Dear Clara,

Your blisters under the thinned die contain two unknowns, the bending stiffness $D_b$ of the die and the energy $\Gamma$ needed to separate unit area of die from attach film. The critical pressure alone gives their product. The centre deflection at the onset of growth separates them, and it also gives the die thickness.

\textbf{The readings.} The values below were made for this exercise and rounded as data are. Four separate circular delaminations lie under one (001) silicon die of uniform thickness. For each, $a$ is the radius before growth, $p_c$ the excess of vapour pressure over the outside pressure at which growth starts, and $w_c$ the centre deflection at that pressure.

\begin{center}
\begin{tabular}{cccc}
blister & $a$ (mm) & $p_c$ (kPa) & $w_c$ ($\mu$m)\\
\hline
1 & 1.51 & 595 & 4.25\\
2 & 1.80 & 395 & 5.85\\
3 & 2.19 & 274 & 9.10\\
4 & 2.62 & 189 & 12.1
\end{tabular}
\end{center}

The standard relative errors are 2\% in $p_c$, 3\% in $w_c$ and 1\% in $a$. I treat them as errors of the logarithms, with zero mean, independent between readings and between blisters.

\textbf{The premises.} The die is a thin elastic plate, flat and free of stress at $p=0$, and it bends with small deflection. The attach film is rigid and clamps the die at $r=a$. The vapour pressure stays constant while the crack moves, and the front stays circular. $\Gamma$ is then the separation energy averaged round the front, and it is taken to be the same for all four blisters.

\textbf{The deflection.} Let $x$ and $y$ lie along the cube axes in the die plane. With plate stiffnesses $D_{ij}$, equilibrium reads
\begin{equation}
D_{11}\left(\frac{\partial^4 w}{\partial x^4}+\frac{\partial^4 w}{\partial y^4}\right)+2(D_{12}+2D_{66})\frac{\partial^4 w}{\partial x^2\partial y^2}=p .
\end{equation}
The trial shape $w=w_0(a^2-r^2)^2/a^4$ has zero deflection and zero slope at the edge. Its fourth derivatives are constants: $24w_0/a^4$ for each pure derivative and $8w_0/a^4$ for the mixed one. It therefore solves the equation, with
\begin{equation}
w_0=\frac{p\,a^4}{64D_b},\qquad D_b=\frac{3D_{11}+D_{12}+2D_{66}}{4}.
\end{equation}

\textbf{The energy balance.} The volume under the die is
\begin{equation}
V=\int_0^a 2\pi r\,w\,dr=\frac{\pi p\,a^6}{192D_b}.
\end{equation}
The plate is linear, so it stores $pV/2$, while the load at constant pressure has potential energy $-pV$. The total is $-pV/2$, and the energy released per unit new area is
\begin{equation}
G=\frac{1}{2\pi a}\frac{d}{da}\left(\frac{pV}{2}\right)=\frac{p^2a^4}{128D_b}.
\end{equation}
Growth starts at $G=\Gamma$, which gives
\begin{equation}
p_c=\frac{\sqrt{128D_b\Gamma}}{a^2}.
\end{equation}
At constant pressure $G$ rises with $a$, so a blister that has started to grow stays above the threshold as long as the premises hold.

\textbf{The inversion.} Setting $p=p_c$ and $w_0=w_c$ in the deflection formula and eliminating, I find for each blister
\begin{equation}
D_b=\frac{p_c a^4}{64w_c},\qquad \Gamma=\frac{p_c w_c}{2}.
\end{equation}
The radius has dropped out of $\Gamma$. The four blisters give

\begin{center}
\begin{tabular}{ccc}
blister & $D_b$ (J) & $\Gamma$ (J/m$^2$)\\
\hline
1 & 0.0114 & 1.26\\
2 & 0.0111 & 1.16\\
3 & 0.0108 & 1.25\\
4 & 0.0115 & 1.14
\end{tabular}
\end{center}

\textbf{How the errors carry through.} Write $\sigma_p,\sigma_w,\sigma_a$ for the three relative errors. Taking logarithms of the inversion formulas gives
\begin{equation}
\delta\ln D_b=\delta\ln p_c+4\,\delta\ln a-\delta\ln w_c,\qquad
\delta\ln\Gamma=\delta\ln p_c+\delta\ln w_c .
\end{equation}
For one blister the covariance matrix of $(\ln D_b,\ln\Gamma)$ is therefore
\begin{equation}
C=\begin{pmatrix}\sigma_p^2+\sigma_w^2+16\sigma_a^2 & \sigma_p^2-\sigma_w^2\\ \sigma_p^2-\sigma_w^2 & \sigma_p^2+\sigma_w^2\end{pmatrix}.
\end{equation}
Let $y_i$ be the column of the two logarithms for blister $i$, and $\theta$ the common column sought. I minimise
\begin{equation}
S(\theta)=\sum_{i=1}^{n}(y_i-\theta)^{T}C^{-1}(y_i-\theta),\qquad n=4 .
\end{equation}
Since $C$ is the same for every blister, a vanishing gradient requires $\sum_i(y_i-\theta)=0$. The estimate of $\theta$ is the plain mean of the $y_i$, with covariance $C/n$. In the original quantities this is the geometric mean:

\begin{itemize}
\item $D_b=$ 0.0112 J, with a standard error of 2.7\%;
\item $\Gamma=$ 1.20 J/m$^2$, with a standard error of 1.8\%.
\end{itemize}

The correlation coefficient of the two logarithms is −0.26. It is negative because the deflection, whose error enters with opposite signs, is read less accurately than the pressure.

The scatter tests the stated errors. Each $y_i$ minus the mean has covariance $(1-1/n)C$, so the expected minimum of $S$ is $2(n-1)=6$. The data give 6.99. For Gaussian errors the minimum follows a chi-squared distribution with 6 degrees of freedom and variance 12, and the value found lies within one standard deviation of its mean.

\textbf{The die thickness.} Zero stress normal to the die reduces the cubic constants to $Q_{11}=C_{11}-C_{12}^2/C_{11}$, $Q_{12}=C_{12}-C_{12}^2/C_{11}$ and $Q_{66}=C_{44}$. Integrating $z^2Q_{ij}$ through the thickness $h$ gives $D_{ij}=Q_{ij}h^3/12$, hence
\begin{equation}
D_b=\frac{\bar Q h^3}{12},\qquad \bar Q=\frac{3C_{11}+C_{12}+2C_{44}}{4}-\frac{C_{12}^2}{C_{11}} .
\end{equation}
The compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018) give $\bar Q=$ 155 GPa. Then $h=(12D_b/\bar Q)^{1/3}=$ 95.3 $\mu$m. The cube root divides the relative error of $D_b$ by three, which leaves 0.90\% if the elastic constants are taken as free of error.

\textbf{A prediction for your next blister.} Take a radius of 3.00 mm, known without error, and an outside pressure of 101 kPa. The fitted parameters give $p_c=$ 146 kPa, so the critical vapour pressure is 247 kPa. For its error, $\ln p_c$ contains $(\ln D_b+\ln\Gamma)/2$, and the covariance matrix gives
\begin{equation}
\mathrm{var}(\ln p_c)=\frac{C_{11}^{\,\prime}+C_{22}^{\,\prime}+2C_{12}^{\,\prime}}{4n}=\frac{\sigma_p^2+4\sigma_a^2}{n},
\end{equation}
where $C_{ij}^{\,\prime}$ are the elements of $C$, primed to keep them apart from the elastic constants. The deflection error has cancelled, because the product $D_b\Gamma$ depends on $p_c a^2$ alone. The standard error of the predicted $p_c$ is 1.4\%, or 2.1 kPa. Leaving out the correlation would raise it to 1.6\%.

The critical pressure $p_c$ is plotted against the radius $a$, with $D_b$ and $\Gamma$ held at their fitted values of 0.0112 J and 1.20 J/m$^2$. Your four readings lie close to the curve, which falls as $1/a^2$. The next blister, at 3.00 mm, lies beyond the largest radius measured, so its pressure is an extrapolation.

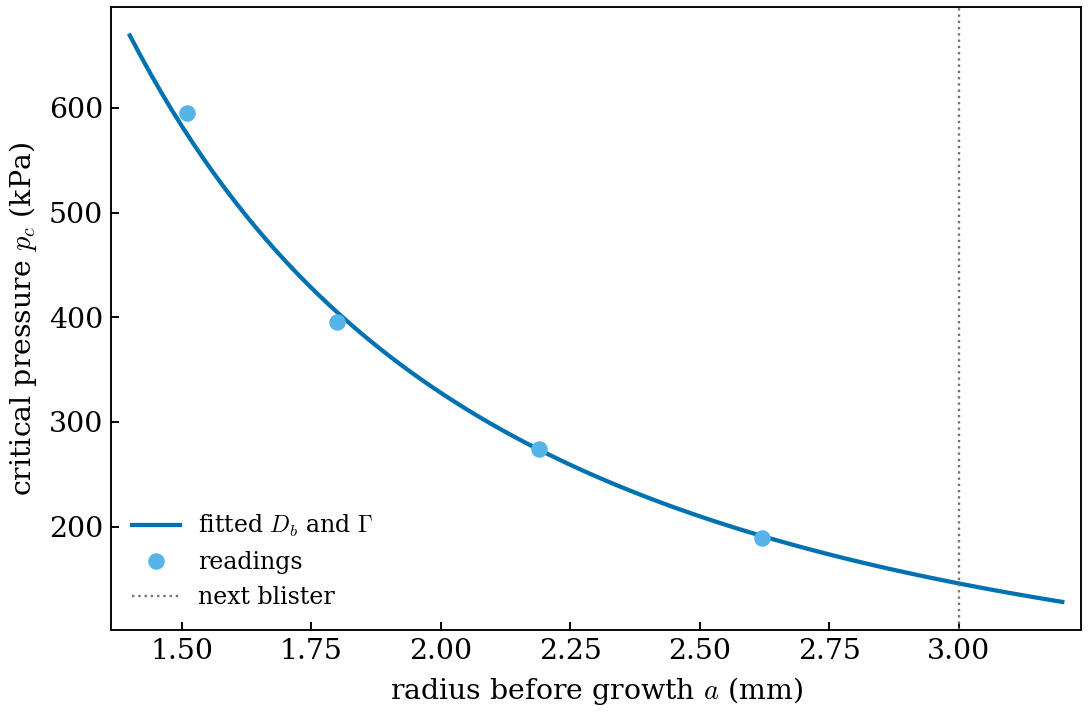

\textbf{A check on small deflection.} The predicted centre deflection, $2\Gamma/p_c=$ 16.5 $\mu$m, exceeds all four readings, so I test the premise there. Keep the bending shape and set the in-plane displacement to zero. The radial strain is then $(dw/dr)^2/2$ and the hoop strain vanishes. The radial stiffness averaged over direction is $\bar Q$, and integration gives
\begin{equation}
\frac{U_{\rm stretch}}{U_{\rm bend}}=\frac{12}{35}\left(\frac{w_0}{h}\right)^2 .
\end{equation}
For a given $w$ the true in-plane displacement minimises the stretching energy, so this ratio is an upper bound for that shape. It equals 1.0\% for the predicted blister, and the bound is smaller for each of your four.

Yours,

Martin